# Limits and scaling of Blum's MSA for ions of unequal size

## Premises and working form

I take an electroneutral mixture of hard spheres with diameters $d_i$, valences $z_i$ and number densities $\rho_i$, in a continuum of fixed relative permittivity $\varepsilon_r$. With $\beta=1/k_BT$, the Bjerrum length in SI units is $l_B=\beta e^2/4\pi\varepsilon_0\varepsilon_r$. The mean spherical approximation (MSA) sets the pair distribution to zero for $r<(d_i+d_j)/2$ and the direct correlation function to $-l_Bz_iz_j/r$ beyond. My results belong to this model and closure, with packing fraction $\phi=(\pi/6)\sum_i\rho_id_i^3$ and $\Delta=1-\phi>0$.

I start from Blum's solution for the screening parameter $\Gamma>0$ and the Coulomb energy $U$ in a volume $V$:

$$\Gamma^2=\pi l_B\sum_i\rho_iX_i^2,\qquad X_i=\frac{z_i-\eta d_i^2}{1+\Gamma d_i},\qquad \eta=\frac{\pi P_n}{2\Delta},\tag{1}$$

$$\frac{\beta U}{V}=-l_Bu,\qquad u=\Gamma\sum_i\frac{\rho_iz_i^2}{1+\Gamma d_i}+\frac{\pi\Omega P_n^2}{2\Delta}.\tag{2}$$

Here $P_n=S_1/\Omega$ and $\Omega=1+S_3/C$, with

$$S_1=\sum_i\frac{\rho_iz_id_i}{1+\Gamma d_i},\qquad S_3=\sum_i\frac{\rho_id_i^3}{1+\Gamma d_i},\qquad C=\frac{2\Delta}{\pi}.$$

Thus $\eta=S_1/(S_3+C)$, and the last term of $u$ is $\eta S_1$. Expanding the square below shows that

$$u(\Gamma)=\max_y\left[\sum_i\frac{\rho_iz_i^2}{d_i}-\sum_i\frac{\rho_i(z_i-yd_i^2)^2}{d_i(1+\Gamma d_i)}-Cy^2\right],\tag{3}$$

with the maximum at $y=\eta$. I draw three consequences.

- The energy is bounded: $u<\sum_i\rho_iz_i^2/d_i$.
- Differentiation gives $u'(\Gamma)=\sum_i\rho_iX_i^2>0$. A square divided by a positive linear function is convex, so the bracket is jointly concave in $\Gamma$ and $y$, and $u$ is concave. Hence $\Gamma^2=\pi l_Bu'$ has a single positive root.
- The function $f=-l_Bu+\Gamma^3/3\pi$ is stationary at that root, so $l_B\,df/dl_B=\beta U/V$. Since it vanishes at $l_B=0$, $f$ is the free energy of charging per volume, in units of $k_BT$.

## Dimensionless groups

I define $q=\sum_i\rho_iz_i^2$, the inverse Debye length $\kappa=\sqrt{4\pi l_Bq}$, and averages $\langle A\rangle=\sum_i\rho_iz_i^2A_i/q$. The mean diameter is $\bar d=\langle d\rangle$ and the variance is $\sigma^2=\langle d^2\rangle-\bar d^2$. The moments $m_n=\sum_i\rho_iz_id_i^n$ measure how size correlates with charge.

Multiplying all lengths by $a$ and dividing the densities by $a^3$ sends $\Gamma\to\Gamma/a$ and $\eta\to\eta/a^2$, and leaves $\beta U$ per ion unchanged. At fixed valences and composition, the independent groups are therefore the size ratios, $\phi$ and the coupling $\lambda=l_B/\bar d$. I also use

$$x=\kappa\bar d,\qquad x^2=24\lambda\phi\,\frac{q\bar d^3}{\sum_i\rho_id_i^3},\qquad \mu=\frac{m_1}{q\bar d}.$$

Because $x^2\propto\lambda\phi$, I can reach small $x$ by dilution or by weak coupling, and I treat the two separately.

## Dilution at fixed coupling

When all densities shrink in proportion to $\rho$, I have $\Gamma=O(\rho^{1/2})$ and $\eta\simeq\pi m_1/2=O(\rho)$. Then $\sum_i\rho_iX_i^2=q[1-2\Gamma\bar d+O(\rho)]$, and (1) gives

$$\Gamma=\frac\kappa2\left[1-\frac x2+O(x^2)\right].$$

In (2) the first term becomes $(q\kappa/2)(1-x)$. The second, $\pi m_1^2/2$, is of order $\rho^2$, like the correction to the first. Keeping both,

$$\frac{\beta U}{V}=-\frac{\kappa^3}{8\pi}\left[1-bx+O(x^2)\right],\qquad b=1-\frac{\mu^2}{4\lambda}.\tag{4}$$

The leading term is the Debye–Hückel energy, which I call $U_{\rm DH}$. Its first correction changes sign at $\lambda=\mu^2/4$.

## Weak coupling at fixed packing

As $l_B\to0$, $\Gamma$ vanishes and $S_3+C\to2(1+2\phi)/\pi$. Thus

$$\eta\to\eta_0=\frac{\pi m_1}{2(1+2\phi)},\qquad \Gamma\simeq\Gamma_0=\sqrt{\pi l_BY_0},\qquad Y_0=\sum_i\rho_i(z_i-\eta_0d_i^2)^2.$$

The ratio $2\Gamma/\kappa$ now tends to $\sqrt{Y_0/q}$. With $u(0)=\eta_0m_1$ and $u'(0)=Y_0$,

$$\frac{\beta U}{V}=-l_B\left[\eta_0m_1+Y_0\Gamma_0+O(l_B)\right].$$

For $m_1\ne0$ the energy starts linearly in $l_B$. The $l_B^{3/2}$ term overtakes the linear one at $\lambda_*=(\eta_0m_1)^2/(\pi Y_0^3\bar d)$.

## Strong coupling at fixed packing

For $l_B\to\infty$, every $\Gamma d_i$ is large. Neutrality cancels the $1/\Gamma$ term of $S_1$, leaving $\eta\simeq-m_{-1}/(C\Gamma^2)$, so $\eta S_1=O(\Gamma^{-4})$. Equation (1) becomes

$$\Gamma^4=\frac{\kappa^2}{4}\left[\langle d^{-2}\rangle-\frac{2\langle d^{-3}\rangle}{\Gamma}+O(\Gamma^{-2})\right].$$

With $\Gamma_\infty=(\kappa^2\langle d^{-2}\rangle/4)^{1/4}\propto l_B^{1/4}$, I obtain

$$\Gamma=\Gamma_\infty-\frac{\langle d^{-3}\rangle}{2\langle d^{-2}\rangle}+O(\Gamma_\infty^{-1}),$$

$$\frac{\beta U}{V}=-l_Bq\left[\langle d^{-1}\rangle-\frac{\langle d^{-2}\rangle}{\Gamma_\infty}+O(\Gamma_\infty^{-2})\right].\tag{5}$$

The leading term, which I call $U_\infty$, is the bound from (3). I place the crossover where the leading forms $\kappa/2$ and $\Gamma_\infty$ meet:

$$\kappa_\times=2\sqrt{\langle d^{-2}\rangle}.$$

## Small and large size contrast

For equal diameters, neutrality makes $\eta$ vanish, and (1) reduces to $\Gamma(1+\Gamma\bar d)=\kappa/2$. Its root is

$$\Gamma_e=\frac{\sqrt{1+2x}-1}{2\bar d}.$$

I write $D=1+\Gamma_e\bar d$, and $U_e$ and $f_e$ for the energy and free energy of this reference, in which $u=q\Gamma_e/D$.

Now I expand in $\delta_i=d_i-\bar d$, for $|\delta_i|\ll\bar d$. The linear term of $u$ vanishes because $\langle\delta\rangle=0$. To leading order $S_1=m_1/D^2$ and $S_3+C=2(3\phi+D\Delta)/\pi D$. The shift of $\Gamma$ is of second order, so by stationarity it enters $f$ at fourth order. This leaves

$$f-f_e=-\frac{l_B}{D^3}\left[q\Gamma_e^3\sigma^2+\frac{\pi m_1^2}{2(3\phi+D\Delta)}\right]+O(\delta^3).\tag{6}$$

A small spread of sizes thus lowers the free energy of charging at fixed $l_B$, $\kappa$ and $\bar d$.

For the opposite extreme I shrink the cations to points and keep one anion species of diameter $d_-$. Let $q_+$ be the cation part of $q$ and $k_+=\sqrt{\pi l_Bq_+}$. For $k_+d_-\to\infty$ at fixed packing, $\eta=O(1/\Gamma)$ and $X_-\simeq z_-/\Gamma d_-$, while each cation has $X_i=z_i$. Therefore

$$\Gamma=k_+\left[1+\frac{\rho_-z_-^2}{2q_+k_+^2d_-^2}+O(k_+^{-3})\right].$$

Here $\Gamma$ grows as $l_B^{1/2}$. For a small cation diameter $d_+>0$, the denominator $1+\Gamma d_+$ turns this into the $l_B^{1/4}$ law around $\Gamma d_+=1$.

## Low and high packing

To isolate $\phi$, I scale the densities and adjust $l_B$ to hold $\Gamma$ fixed. Both $S_1/S_3$ and $B=S_3/\sum_i\rho_id_i^3$ then stay constant, and

$$\eta=\frac{S_1}{S_3}W,\qquad W=\frac{3B\phi}{1-\phi+3B\phi}.$$

At low packing, $W=3B\phi[1+(1-3B)\phi+O(\phi^2)]$. In the formal limit $\Delta\to0$, it saturates as $W=1-\Delta/3B+O(\Delta^2)$. Half saturation, where $\Omega=2$, lies at $\phi_\times=1/(1+3B)$.

## Numbers for a model NaCl–KCl–CaCl₂ solution

I take 1.0 mol/L NaCl, 0.5 mol/L KCl and 0.5 mol/L CaCl₂, fully dissociated, at 300 K. I assume $\varepsilon_r$ = 80 and diameters of 0.40 nm for Na⁺, 0.30 nm for K⁺, 0.60 nm for Ca²⁺ and 0.36 nm for Cl⁻. The numbers that follow are this model's.

The lengths are $l_B$ = 0.696 nm and $\bar d$ = 0.442 nm. The groups are $\lambda$ = 1.58, $\phi$ = 0.0953, $\sigma/\bar d$ = 0.259 and $\mu$ = 0.0943. Solving (1) gives $\Gamma$ = 1.65 nm⁻¹ and $\eta$ = 0.0691 nm⁻². The energy per ion is −0.897 $k_BT$, of which the term $\eta S_1$ supplies 0.093 percent.

Diluting at fixed composition, with ionic strength $I=q/2N_A$, I find:

| $I$ (mol/L) | $x$ | $2\Gamma/\kappa$ | $U/U_{\rm DH}$ | $1-bx$ | $U/U_\infty$ | $U/U_e$ |
|---|---|---|---|---|---|---|
| 0.00300 | 0.0785 | 0.964 | 0.929 | 0.922 | 0.0343 | 1.0003 |
| 0.0300 | 0.248 | 0.900 | 0.811 | 0.752 | 0.0947 | 1.0017 |
| 0.300 | 0.785 | 0.771 | 0.594 | 0.216 | 0.220 | 1.0071 |
| 3 | 2.48 | 0.587 | 0.344 | −1.48 | 0.401 | 1.0187 |

The correction $bx$ in (4) reaches one tenth at $I$ = 0.0049 mol/L, and $\kappa=\kappa_\times$ at $I$ = 2.32 mol/L. The coupling lies above both $\mu^2/4$ = 0.0022 and $\lambda_*$ = 1.4 × 10⁻⁵. The packing lies below $\phi_\times$ = 0.365.

The undiluted mixture sits near the screening crossover, at $\kappa/\kappa_\times$ = 1.14. There the two terms of (4) give the wrong sign, and the two terms of (5) give a fraction 0.093 of the full energy. The expansion in size contrast does reproduce the full solution: (6) gives a shift of −0.0114 $k_BT$ per ion against −0.0109 $k_BT$ from (1) and (2), an agreement within one tenth.

The bend from the $l_B^{1/2}$ law to the $l_B^{1/4}$ law takes several decades of coupling, as I show by plotting $\Gamma\bar d$ from (1) against $\lambda$, with this mixture's composition and diameters and $\phi$ = 0.0953 held fixed. The full solution stays below both $\Gamma_0$ and $\Gamma_\infty$ and approaches each only far from the crossover $\kappa=\kappa_\times$, at $\lambda$ = 1.22. The undiluted mixture, at $\lambda$ = 1.58, lies in the middle of the bend, where neither form is accurate.

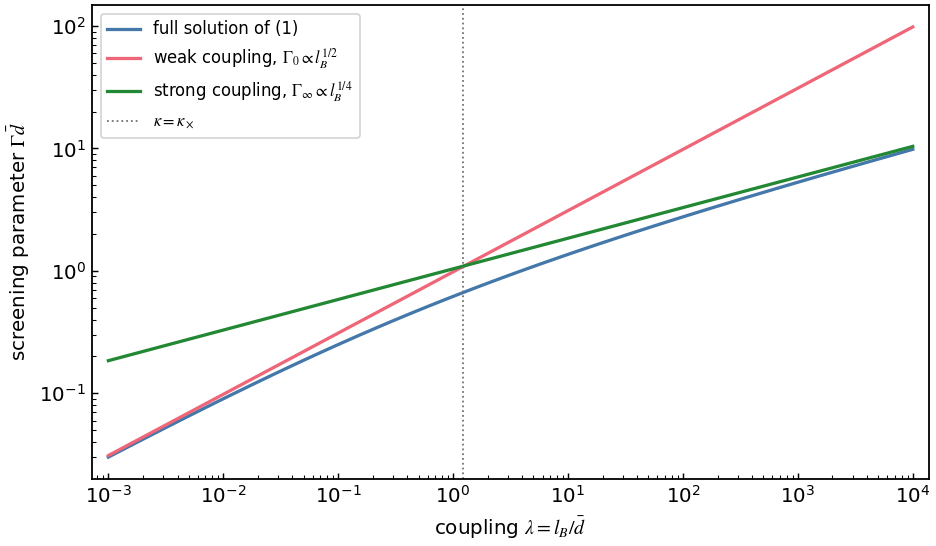

